\textbf{Student:} Fluorine turns tungsten into $\mathrm{WF_6}$. Why should a minimum fluorine pressure exist at all?

\textbf{Lecturer:} Because the reverse reaction deposits metal. Take ideal gases, pure solid metal at unit activity, and $\mathrm{X_2}$ and $\mathrm{MX}_n$ as the sole gas species. For $\mathrm{M(s)}+\tfrac n2\mathrm{X_2}\rightleftharpoons\mathrm{MX}_n\mathrm{(g)}$,
\begin{equation}
\Delta_r G=RT\ln\frac{p_{\mathrm{MX}_n}/p^\circ}{K\,(p_{\mathrm{X_2}}/p^\circ)^{n/2}} .
\end{equation}
Holding the product at $p^*$ without net deposition requires $\Delta_rG\le 0$. With $y=p^*/p^\circ$, this gives
\begin{equation}
p_{\mathrm{X_2}}\ \ge\ p_{\min}=p^\circ\left(\frac{y}{K}\right)^{2/n}.
\end{equation}
For $\mathrm{WF_6}$, $n=6$ and the exponent is $1/3$: an eightfold $p^*$ doubles the bound.

\textbf{Student:} But $p^\circ$ is a convention. A convention can't limit an etch.

\textbf{Lecturer:} It doesn't. For $n=6$ the equilibrium law contains $K$ and $p^\circ$ through the combination $K/(p^\circ)^2$, which has one physical value. It supplies one pressure scale,
\begin{equation}
p_c=p^\circ K^{-1/2},\qquad \frac{p_{\min}}{p_c}=u^{1/3},\qquad u=\frac{p^*}{p_c}.
\end{equation}

\textbf{Student:} So I fill a closed chamber to $p_{\min}$, and $p^*$ appears?

\textbf{Lecturer:} No. $p_{\min}$ is the fluorine that remains beside the product. Fix the temperature and gas volume, start without $\mathrm{WF_6}$, and keep tungsten in excess. Each $\mathrm{WF_6}$ consumes three $\mathrm{F_2}$, so the initial filling $p_f$ must be
\begin{equation}
\frac{p_f}{p_c}=\phi=u^{1/3}+3u .
\end{equation}
For small $u$, the remainder leads, with relative correction $3u^{2/3}$. For large $u$, consumption leads, with relative correction $u^{-2/3}/3$. The terms are equal at $u=3^{-3/2}$, where $\phi=2/\sqrt3$ and $p_f=6p^*$.

\textbf{Student:} I set the filling, not the product. Turn it round.

\textbf{Lecturer:} Put $w=u^{1/3}$, so $w=\phi-3w^3$. One iteration from $w=\phi$, then cubing, gives the small-filling result. For large filling, iterate $3u=\phi-u^{1/3}$ from $u=\phi/3$:
\begin{equation}
u=\begin{cases}\phi^3\,(1-9\phi^2+\dots), & \phi\ll1,\\[2pt]
\dfrac{\phi}{3}-\dfrac13\left(\dfrac{\phi}{3}\right)^{1/3}+\dots, & \phi\gg1.\end{cases}
\end{equation}

The full solution bends from the cubic law at small filling to the linear law at large filling, and it stays below both. The plot shows the scaled product pressure $u$ against the scaled filling $\phi$, at fixed temperature and gas volume with tungsten in excess. The vertical line marks $\phi=2/\sqrt3$, where as much fluorine remains as has been consumed.

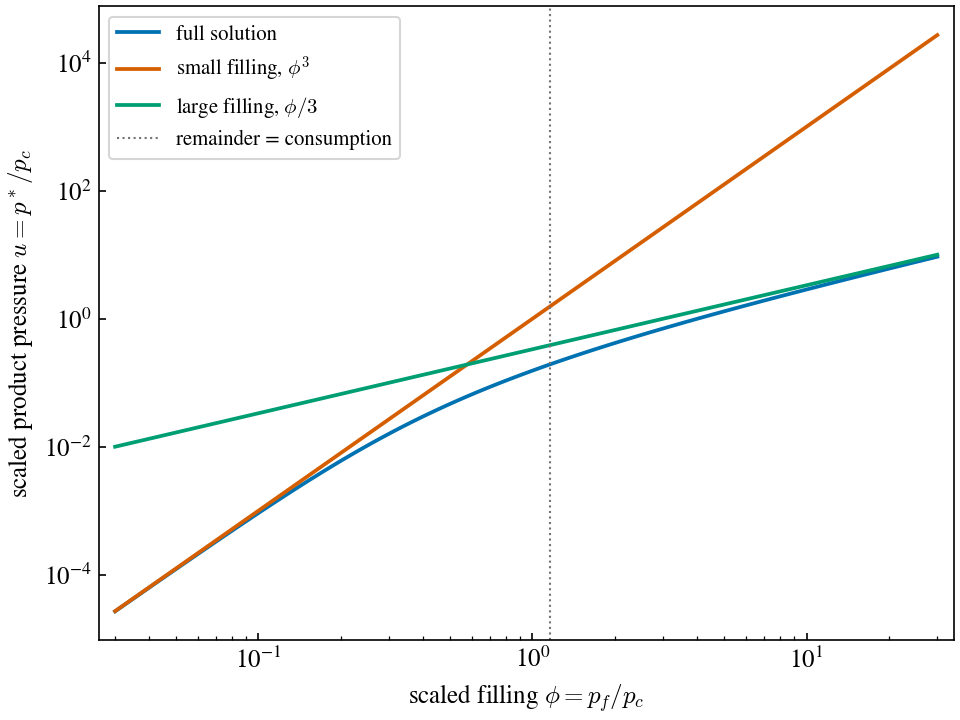

\textbf{Student:} And if $K$ varies while $p^*$ stays fixed?

\textbf{Lecturer:} Since $u=y\sqrt K$, small $K$ gives $p_f\simeq p_{\min}\propto K^{-1/3}$, with correction $3p^*$. Large $K$ gives $p_f\simeq3p^*$, with correction $p_{\min}$. The crossover is
\begin{equation}
K_\times=\frac{1}{27y^2}.
\end{equation}

\textbf{Student:} A chamber has a temperature knob, not a $K$ knob.

\textbf{Lecturer:} Then let $\Delta H<0$ and $\Delta S<0$ be constant, with $\ln K=-\Delta H/RT+\Delta S/R$. The bound becomes
\begin{equation}
p_{\min}=p_\infty e^{-\theta/T},\quad \theta=-\frac{\Delta H}{3R},\quad p_\infty=p^\circ y^{1/3}e^{-\Delta S/3R}.
\end{equation}
As $T\to0$, $p_f\to3p^*$ with correction $p_\infty e^{-\theta/T}$. For $T\gg\theta$, $p_{\min}\simeq p_\infty(1-\theta/T)$. Setting $K=K_\times$ locates the change from consumption to remainder:
\begin{equation}
T_\times=\frac{\Delta H}{\Delta S+R\ln(27y^2)},
\end{equation}
provided the denominator is negative.

\textbf{Student:} Numbers, please.

\textbf{Lecturer:} Choose $T=$ 600 K, $p^*=$ 100 Pa and $p^\circ=$ 1 × 10⁵ Pa. For a model of the tungsten reaction, assume $\Delta H=$ −1700 kJ/mol and $\Delta S=$ −300 J/(mol K), per mole of $\mathrm{WF_6}$. The model gives:
\begin{itemize}
\item $K=$ 2.1 × 10¹³², against $K_\times=$ 3.7 × 10⁴;
\item $p_c=$ 6.9 × 10⁻⁶² Pa and $p_{\min}=$ 7.8 × 10⁻⁴¹ Pa;
\item $p_f=$ 300 Pa;
\item $T_\times=$ 4390 K and $\theta=$ 6.82 × 10⁴ K.
\end{itemize}
The last two are scales of the constant-$\Delta H$, constant-$\Delta S$ formula with a solid phase imposed. They make no claim that tungsten is solid there.

\textbf{Student:} That $p_{\min}$ is absurd. Is there even one molecule?

\textbf{Lecturer:} In a gas volume of 0.01 m$^3$, $p_{\min}V/k_BT$ is 9.4 × 10⁻²³. Read it as a mean number, far below one. In this model the filling is therefore set by stoichiometry: three fluorine molecules per product molecule.

\textbf{Student:} Would another $n$ rescue the bound?

\textbf{Lecturer:} Hold $K>y$ fixed as a formal comparison and write
\begin{equation}
\frac{p_{\min}}{p^\circ}=e^{-\nu/n},\qquad \nu=2\ln\frac{K}{y}.
\end{equation}
For $n\ll\nu$ the bound is exponentially small. For $n\gg\nu$ it approaches $p^\circ(1-\nu/n)$. The crossover is $n\sim\nu$, here 623, so $n=6$ lies on the exponentially small side.

\textbf{Student:} Then I have two questions to ask: how much fluorine must remain, and how much must be supplied.

\textbf{Lecturer:} Yes. $p_{\min}$ answers the first, and $p_f=p_{\min}+3p^*$ the second.